Dear colleague,

The rule that the nodal term of a fixed-node energy derivative is set by the jump of $|\nabla\Phi|^2$ across the node, and vanishes when the node is right, rests on an assumption: the pockets on the two sides have the same energy at every value of the parameter. I will show you where this enters, derive the term that appears without it, and evaluate that term for an oscillator whose node is displaced from the origin.

\section*{One pocket}

Set $\hbar=m=1$ and take $H=-\frac12\nabla^2+V$, with a local potential that may depend on a parameter $\lambda$, such as a nuclear coordinate. A prime denotes the derivative with respect to $\lambda$ at fixed position, so the force is $-E'$. The real trial function $\Psi$ is smooth in position and in $\lambda$, and $\nabla\Psi\neq0$ on its nodal surface $S$. I take $S$ to divide space into two pockets, $\Omega_+$ with $\Psi>0$ and $\Omega_-$ with $\Psi<0$.

Fixed-node diffusion Monte Carlo propagates in imaginary time with $H$ restricted to functions that vanish on $S$. Let $\phi_\pm$ be the lowest state of each pocket, with energy $E_\pm$, normalized, positive inside and zero outside. I assume that these states are differentiable in $\lambda$ and decay fast enough for surface integrals at infinity to vanish.

The outward normal of $\Omega_+$ is $\mathbf n=-\nabla\Psi/|\nabla\Psi|$. Since $\Psi$ stays zero on the moving surface, the node advances along $\mathbf n$ at the rate
\begin{equation}
v=\frac{\Psi'}{|\nabla\Psi|}.
\end{equation}
The state $\phi_+$ also stays zero there, so $\phi_+'=-v\,\partial_n\phi_+$ on $S$. Differentiate $(H-E_+)\phi_+=0$, multiply by $\phi_+$ and integrate over the pocket. Green's identity gives
\begin{equation}
E_+'-\langle\phi_+|H'|\phi_+\rangle
=\int_{\Omega_+}\phi_+(H-E_+)\phi_+'
=\frac12\int_S\phi_+'\,\partial_n\phi_+\,dS .
\end{equation}
Insert the boundary value of $\phi_+'$, and reverse the normal for the other pocket. The result is Hadamard's formula,
\begin{equation}\label{eq:pocket}
E_\pm'=\langle\phi_\pm|H'|\phi_\pm\rangle\mp\frac12\int_S|\nabla\phi_\pm|^2\,v\,dS .
\end{equation}

\section*{Where the assumption enters}

Join the pockets into $\Phi=\sqrt{w_+}\,\phi_+-\sqrt{w_-}\,\phi_-$, with weights $w_++w_-=1$. Its energy is $E=w_+E_++w_-E_-$. With $\Delta=E_+-E_-$, the product rule gives
\begin{equation}\label{eq:split}
E'=J+C,\qquad J=w_+E_+'+w_-E_-',\qquad C=\Delta\,w_+' .
\end{equation}
By Eq.~(\ref{eq:pocket}), the first part is the jump formula,
\begin{equation}\label{eq:jump}
J=\langle\Phi|H'|\Phi\rangle-\frac12\int_S\left(|\nabla\Phi|_+^2-|\nabla\Phi|_-^2\right)v\,dS ,
\end{equation}
where the subscripts name the side from which $S$ is approached.

Suppose now that $\Delta=0$ over an interval of $\lambda$. This holds when an exchange of identical fermions maps one pocket onto the other. The assumption does two things: it removes $C$, and it makes $E$ and $E'$ independent of the weights, which you may then choose freely.

Call a node true if it is the node of an eigenfunction of the unconstrained $H$. That eigenfunction keeps one sign in each pocket, so it is the lowest state there, and a suitable choice of weights makes $\Phi$ equal to it. Its gradient is continuous, and the surface term in Eq.~(\ref{eq:jump}) vanishes. Without the assumption, a true node still gives $\Delta=0$ at that one value of $\lambda$, but $\Delta'$ can differ from zero, and then $J$ depends on the weights.

\section*{The correction}

With unequal pockets the projection sets the weights. I start it from $\Phi_0=(\phi_+-\phi_-)/\sqrt2$, which has equal weights at every $\lambda$ and contains no excited pocket states. After an imaginary time $t$ the energy estimate is
\begin{equation}
E=\frac{\langle\Phi_0|He^{-tH}|\Phi_0\rangle}{\langle\Phi_0|e^{-tH}|\Phi_0\rangle},
\end{equation}
with $H$ restricted as above. This is the expectation value in $\Phi\propto e^{-tH/2}\Phi_0$. Writing $\bar E=(E_++E_-)/2$ and $y=t\Delta/2$, we have
\begin{equation}\label{eq:weights}
w_+=\frac{1}{1+e^{t\Delta}},\qquad E=\bar E-\frac{\Delta}{2}\tanh y .
\end{equation}
At fixed $t$ the weight changes as $w_+'=-t\,w_+w_-\Delta'$, and $w_+w_-=1/(4\cosh^2y)$. Equation~(\ref{eq:split}) becomes
\begin{equation}\label{eq:corr}
J=\bar E'-\frac{\Delta'}{2}\tanh y,\qquad
C=-\frac{\Delta'}{2}\,\frac{y}{\cosh^2y}.
\end{equation}
The correction $C$ is the energy change caused by the transfer of weight between pockets of different energy. To first order in the splitting it is $-t\Delta\Delta'/4$.

For $\Delta\neq0$, $C$ vanishes both at $t=0$ and as $t\to\infty$. Its magnitude peaks in between, where $2y\tanh y=1$, that is, at $|y|=y_*=0.772$. The peak value and its time are
\begin{equation}\label{eq:peak}
|C|_{\max}=\frac{\kappa}{2}\,|\Delta'|,\qquad t_*=\frac{2y_*}{|\Delta|},\qquad
\kappa=\frac{y_*}{\cosh^2y_*}=0.448.
\end{equation}

\section*{The oscillator}

Take $V=x^2/2$, with energies in units of $\hbar\omega$, lengths in units of $x_0=\sqrt{\hbar/m\omega}$ and times in units of $1/\omega$. The trial function $\Psi=(x-a)e^{-x^2/2}$ has its node at $a$, and at $a=0$ it is the first excited state, of energy $3/2$. Choose $\lambda=a$. Then $H'=0$ and $v=-1$, so $J$ is purely a nodal term, and Eq.~(\ref{eq:pocket}) reads
\begin{equation}\label{eq:slope}
E_\pm'=\pm\frac12\left(\partial_x\phi_\pm\right)^2_{x=a}.
\end{equation}
The unconstrained level does not depend on $a$, so any slope we find is an error of the nodal constraint.

The solution of energy $\mathcal E$ that decays as $x\to+\infty$ is a parabolic cylinder function. In terms of Kummer's function $M$,
\begin{equation}
u(x)=e^{-x^2/2}\left[
\frac{M(\frac14-\frac{\mathcal E}{2},\frac12,x^2)}{\Gamma(\frac34-\frac{\mathcal E}{2})}
-\frac{2x\,M(\frac34-\frac{\mathcal E}{2},\frac32,x^2)}{\Gamma(\frac14-\frac{\mathcal E}{2})}\right].
\end{equation}
The lowest root of $u(a)=0$ is $E_+(a)$, and reflection gives $E_-(a)=E_+(-a)$. Put $E_+=3/2+\epsilon$. Both Kummer functions are $1+O(a^2)$ at the node, so the condition becomes
\begin{equation}
a+O(a^3)=\frac{\Gamma(-\frac12-\frac{\epsilon}{2})}{2\,\Gamma(-\frac{\epsilon}{2})}
=\frac{\sqrt\pi}{2}\,\epsilon\left[1-(1-\ln2)\,\epsilon+O(\epsilon^2)\right].
\end{equation}
Here I used $\Gamma(z)=\Gamma(1+z)/z$, $\Gamma(-\frac12)=-2\sqrt\pi$, and the difference $2-2\ln2$ between the digamma function at $-\frac12$ and at $1$. Inverting the series gives
\begin{equation}\label{eq:series}
E_\pm=\frac32\pm sa+ba^2+O(a^3),\qquad s=\frac{2}{\sqrt\pi},\qquad b=(1-\ln2)\,s^2 .
\end{equation}
You can check $s$ by inserting $\phi_+=2\pi^{-1/4}xe^{-x^2/2}$, the pocket state at $a=0$, into Eq.~(\ref{eq:slope}).

The splitting $\Delta=2sa+O(a^3)$ violates the assumption at first order in the displacement. At fixed $t$ and to first order in $a$, Eq.~(\ref{eq:corr}) gives
\begin{equation}
J=(2b-s^2t)\,a,\qquad C=-s^2t\,a,\qquad E'=-\frac{8}{\pi}\,(t-1+\ln2)\,a .
\end{equation}
The correction is thus of the same order in $a$ as the jump term. At this order it is the larger of the two in magnitude for $t>1-\ln2$, and for $1-\ln2<t<2(1-\ln2)$ the jump term by itself gives the wrong sign of the force.

\section*{How large it is}

For $a=0.1$, the roots of $u$ are $E_+=1.6168$ and $E_-=1.3910$. Equation~(\ref{eq:slope}) gives $E_+'=1.207$ and $E_-'=-1.051$. Equations~(\ref{eq:weights}) and (\ref{eq:corr}) then yield the following values, with slopes in units of $\hbar\omega/x_0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ & $w_+$ & $J$ & $C$ & $E'$ \\
\hline
$0$ & $1/2$ & $0.078$ & $0$ & $0.078$ \\
$1$ & $0.444$ & $-0.049$ & $-0.126$ & $-0.175$ \\
$7$ & $0.171$ & $-0.665$ & $-0.505$ & $-1.171$ \\
$20$ & $0.011$ & $-1.026$ & $-0.109$ & $-1.136$ \\
$\infty$ & $0$ & $-1.051$ & $0$ & $-1.051$ \\
\hline
\end{tabular}
\end{center}

The correction peaks at $t_*=6.84$ with magnitude 0.506, which is 6.5 times the jump term at equal weights. To put this in your units, take a model electron in a parabolic semiconductor well, with an assumed effective mass of 0.2 electron masses and an assumed $\hbar\omega$ of 10 meV. In this model $x_0=6.17$ nm, the node is displaced by 0.617 nm, and the peak correction to the force has magnitude 0.819 meV/nm.

Over what range of projection times does the jump term alone miss the slope? The figure shows $J$, $C$ and their sum $E'$ against $t$ at $a=0.1$, in oscillator units. The jump term falls monotonically from 0.078 toward $E_-'=-1.051$, while the correction has a broad dip around $t_*$ that carries $E'$ below this limit and still has magnitude 0.109 at $t=20$.

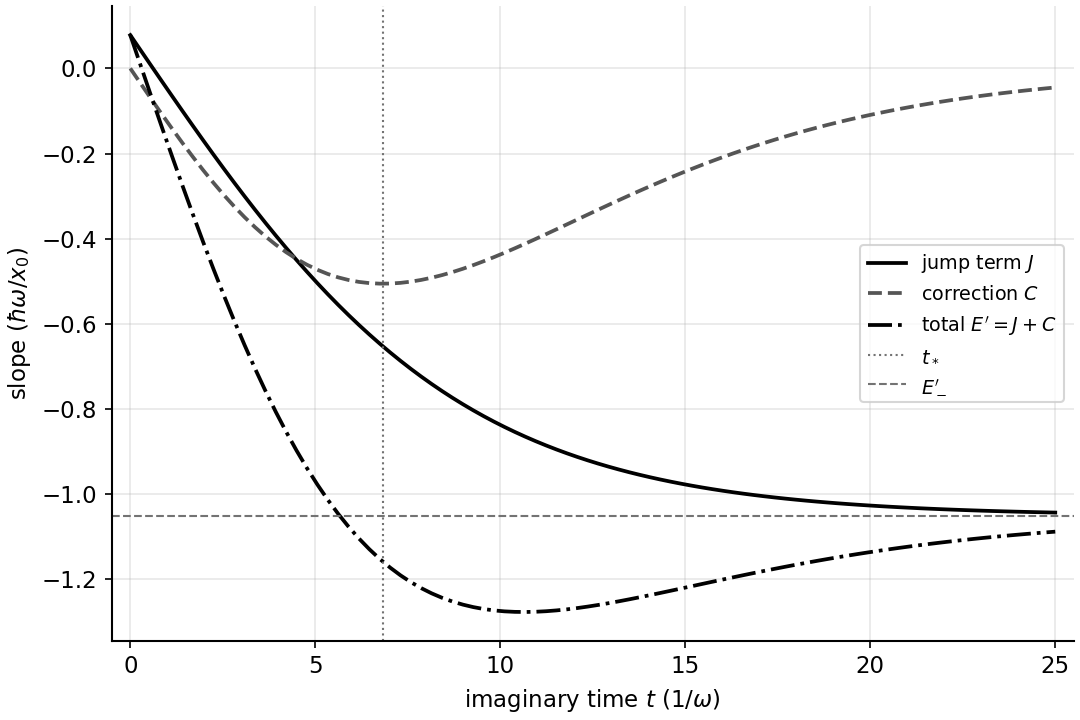

Moving the node closer to the origin postpones this peak without removing it. By Eqs.~(\ref{eq:peak}) and (\ref{eq:series}), its height tends to $\kappa s=0.505$ as $a\to0$, while its time grows as $y_*/(s|a|)$.

If you complete the projection first, at fixed $a\neq0$, all the weight goes to the lower pocket. Then $C$ vanishes, but $J$ becomes the one-sided term of that pocket, with nothing on the other side to cancel it:
\begin{equation}
\lim_{t\to\infty}E=\min(E_+,E_-)=\frac32-s|a|+ba^2+O(|a|^3).
\end{equation}
The true node is now a cusp and a local maximum of the energy. The two limits therefore do not commute. Taking $a\to0$ first gives zero slope at every $t$. Taking $t\to\infty$ first gives the slope $\mp s$ as $a\to0^\pm$, which in the model well leaves a spurious force of magnitude 1.83 meV/nm as the node approaches its true position.